\section*{Plane-wave elements of correlation factors and commutators}

The plane-wave elements of a correlation factor $f(r_{12})$, and those of its commutator with the kinetic energy, follow from one radial Fourier transform.

\subsection*{Conventions}

We use Hartree atomic units and a periodic cubic cell of side $L$ and volume $\Omega=L^3$. Wave vectors lie on a cubic grid of spacing $k_0=2\pi/L$. The two electrons have opposite spins, so no exchange term arises, and their spatial states $|\mathbf k_1,\mathbf k_2\rangle$ are $e^{i(\mathbf k_1\cdot\mathbf r_1+\mathbf k_2\cdot\mathbf r_2)}/\Omega$. The factor is real, absolutely integrable, and made periodic by summing over all lattice translations of $\mathbf r=\mathbf r_1-\mathbf r_2$.

\subsection*{General statement}

Integrating over $\mathbf r_2$ at fixed $\mathbf r$ conserves total momentum and gives a factor $\Omega$. The lattice sum extends the remaining integral to all space, so
\begin{equation}\label{eq:element}
\langle\mathbf k_1+\mathbf q,\mathbf k_2-\mathbf q|f|\mathbf k_1,\mathbf k_2\rangle=\frac{\hat f(q)}{\Omega},
\qquad
\hat f(q)=\frac{4\pi}{q}\int_0^\infty r f(r)\sin(qr)\,dr .
\end{equation}
For positive $\gamma$ and $g$,
\begin{equation}\label{eq:transforms}
\begin{aligned}
&\text{Yukawa:} & f&=e^{-\gamma r}/r, & \hat f&=\frac{4\pi}{q^2+\gamma^2},\\
&\text{Slater:} & f&=e^{-\gamma r}, & \hat f&=\frac{8\pi\gamma}{(q^2+\gamma^2)^2},\\
&\text{Gaussian:} & f&=e^{-gr^2}, & \hat f&=\left(\frac{\pi}{g}\right)^{3/2}e^{-q^2/(4g)} .
\end{aligned}
\end{equation}
The first line uses $\int_0^\infty e^{-\gamma r}\sin(qr)\,dr=q/(q^2+\gamma^2)$, the second follows by applying $-\partial/\partial\gamma$, and the third is a product of three Cartesian integrals.

With $T=T_1+T_2=-\tfrac12(\nabla_1^2+\nabla_2^2)$, the product rule gives
\begin{equation}\label{eq:operator}
[T,f]=-\nabla^2f-\nabla f\cdot(\nabla_1-\nabla_2),
\end{equation}
where derivatives of $f$ are taken with respect to $\mathbf r$, as distributions. The transforms of $-\nabla^2f$ and $\nabla f$ are $q^2\hat f$ and $i\mathbf q\hat f$, while $\nabla_1-\nabla_2$ acting on the ket gives $i(\mathbf k_1-\mathbf k_2)$. Hence
\begin{equation}\label{eq:commutator}
\langle\mathbf k_1+\mathbf q,\mathbf k_2-\mathbf q|[T,f]|\mathbf k_1,\mathbf k_2\rangle
=\left[q^2+\mathbf q\cdot(\mathbf k_1-\mathbf k_2)\right]\frac{\hat f(q)}{\Omega}.
\end{equation}

Suppose $f$ is smooth for $r\ge0$ and decays, with its derivatives, at least exponentially. Then $w=rf$ has $w(0)=0$ and $w''(0)=2f'(0)$, and repeated integration by parts in \eqref{eq:element} yields
\begin{equation}\label{eq:tail}
\hat f(q)=-\frac{8\pi f'(0)}{q^4}+O(q^{-6}).
\end{equation}
A cusp slope $f'(0)=1/2$ therefore gives the tail $-4\pi/q^4$. The scaled Slater factor with this slope is
\begin{equation}\label{eq:scaled}
F(r)=-\frac{e^{-\gamma r}}{2\gamma},\qquad \hat F(q)=-\frac{4\pi}{(q^2+\gamma^2)^2}.
\end{equation}

\subsection*{Two-state model}

Take a uniform electron gas with $N=14$ electrons at $r_s=2$. Then $\Omega=4\pi Nr_s^3/3=469.1$ bohr$^3$, $L=7.770$ bohr and $k_0=0.8086$ bohr$^{-1}$. The seven doubly occupied orbitals have $\mathbf k=0$ or one of the six wave vectors of length $k_0$.

A nonzero commutator needs at least two basis states. For each positive integer $n$, keep
\begin{equation}
|a\rangle=|k_0\hat{\mathbf z},-k_0\hat{\mathbf z}\rangle,\qquad
|b\rangle=|(n+1)k_0\hat{\mathbf z},-(n+1)k_0\hat{\mathbf z}\rangle .
\end{equation}
State $|b\rangle$ moves the pair into empty orbitals with transfer $q=nk_0$. The model omits the pair's interaction with the other twelve electrons.

With $f_n=\hat f(nk_0)/\Omega$ and the kinetic gap $\Delta_n=n(n+2)k_0^2$, the matrices are
\begin{equation}\label{eq:matrices}
T=\begin{pmatrix}k_0^2&0\\0&k_0^2+\Delta_n\end{pmatrix},\quad
f=\begin{pmatrix}f_0&f_n\\f_n&f_0\end{pmatrix},\quad
[T,f]=\Delta_nf_n\begin{pmatrix}0&-1\\1&0\end{pmatrix}.
\end{equation}
Since $q^2+\mathbf q\cdot(\mathbf k_1-\mathbf k_2)=(n^2+2n)k_0^2=\Delta_n$, the lower-left element equals \eqref{eq:commutator}. Truncation leaves it unchanged because the projector onto the two states commutes with $T$.

The Coulomb coupling is the $\gamma\to0$ Yukawa element, $v_n=4\pi/(\Omega q^2)$; a neutralising background removes the $q=0$ term. The Hamiltonian and its lower eigenvector $|a\rangle+t_n|b\rangle$ are given by
\begin{equation}\label{eq:amplitude}
H-k_0^2=\begin{pmatrix}0&v_n\\v_n&\Delta_n\end{pmatrix},\qquad
t_n=-\frac{2v_n}{\Delta_n+\sqrt{\Delta_n^2+4v_n^2}} .
\end{equation}
As $n\to\infty$, $v_n/\Delta_n\to0$ and $\Delta_n/q^2\to1$, so $t_n$ approaches $\tau_n=-4\pi/(\Omega q^4)$ in ratio. By \eqref{eq:tail}, a factor whose elements reproduce these amplitudes at large $q$ must have slope $1/2$.

For the factor $F$, write $F_n=\hat F(nk_0)/\Omega$ and $C_n=\Delta_nF_n$. Then
\begin{equation}\label{eq:ratios}
\frac{F_n}{\tau_n}=\frac{q^4}{(q^2+\gamma^2)^2},\qquad
-\frac{C_n}{v_n}=\frac{n+2}{n}\,\frac{F_n}{\tau_n}=1+\frac2n+O(n^{-2}).
\end{equation}
The commutator thus cancels the leading $q^{-2}$ term of the Coulomb element in $v_n+C_n$. The $2/n$ remainder comes from $\mathbf q\cdot(\mathbf k_1-\mathbf k_2)$.

\subsection*{Numbers}

Assume the model parameters $\gamma=1$ bohr$^{-1}$ and $g=0.5$ bohr$^{-2}$. At $n=1$, the elements from \eqref{eq:transforms} are $0.01620$ bohr$^{-1}$ (Yukawa), $0.01959$ (Slater) and $0.02421$ (Gaussian). In atomic units, $\Delta_1=1.962$ and $F_1=-0.00979$, so the matrix product gives $C_1=-0.01921$. The coupling $v_1=0.04097$ gives $t_1=-0.02087$.

For comparison, inserting $F$ in the real-space operator \eqref{eq:operator} and integrating over angles gives
\begin{equation}
C_n=\frac{4\pi}{\Omega}\int_0^\infty r^2e^{-\gamma r}
\left[\left(\frac{\gamma}{2}-\frac1r\right)j_0(qr)-k_0\,j_1(qr)\right]dr ,
\end{equation}
with spherical Bessel functions $j_0$ and $j_1$. Quadrature yields $C_1=-0.01921$, in agreement with the two-state value.

The table follows the three ratios, each of which tends to one.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$n$ & $q$ (bohr$^{-1}$) & $F_n/\tau_n$ & $t_n/\tau_n$ & $-C_n/v_n$\\
\hline
1 & 0.81 & 0.156 & 0.333 & 0.469\\
2 & 1.62 & 0.523 & 0.500 & 1.047\\
4 & 3.23 & 0.833 & 0.667 & 1.250\\
16 & 12.94 & 0.988 & 0.889 & 1.112\\
64 & 51.75 & 0.999 & 0.970 & 1.030\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:ratios}, $\gamma$ sets the wave number beyond which $F_n$ approaches its tail, while the cusp slope fixes the coefficient of that tail.

The plot below shows the three ratios with $n$ treated as continuous, for $N=14$, $r_s=2$ and $\gamma=1$ bohr$^{-1}$. Beyond $q=\gamma$, $F_n/\tau_n$ rises quickly to one, while $t_n/\tau_n$ approaches one from below more slowly. The ratio $-C_n/v_n$ overshoots, reaching 1.25 at $n=4$, and then falls towards one with the $2/n$ remainder of \eqref{eq:ratios}.

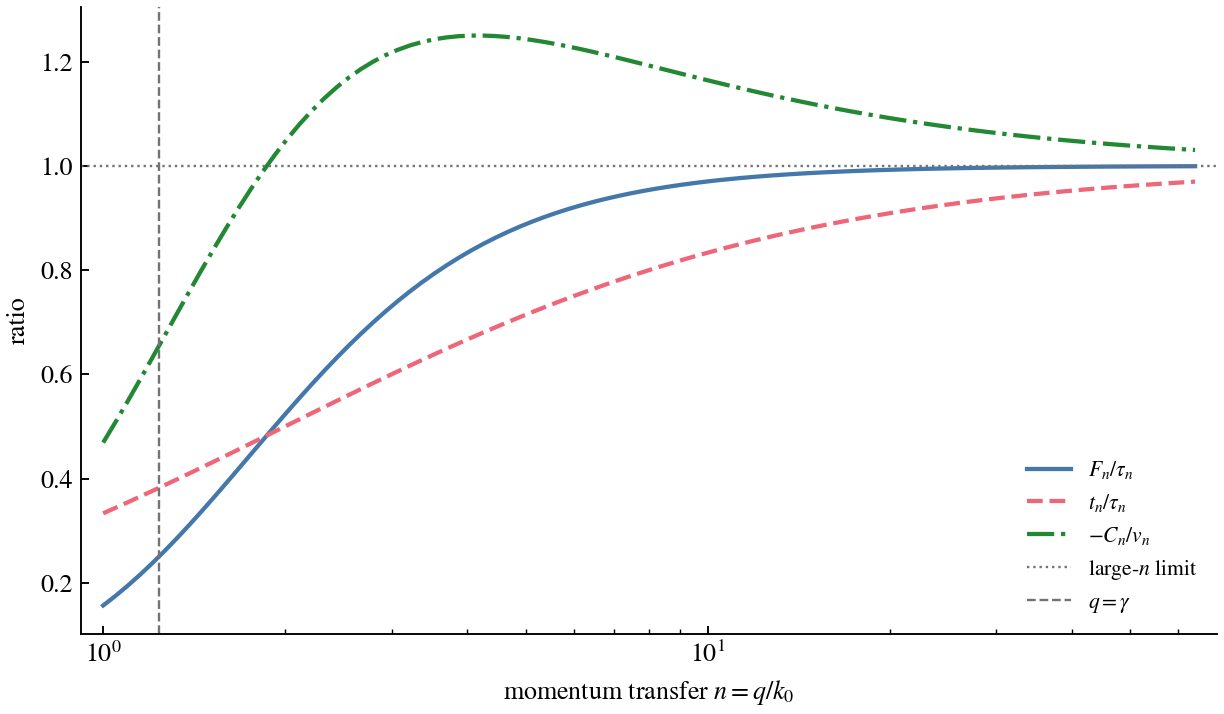

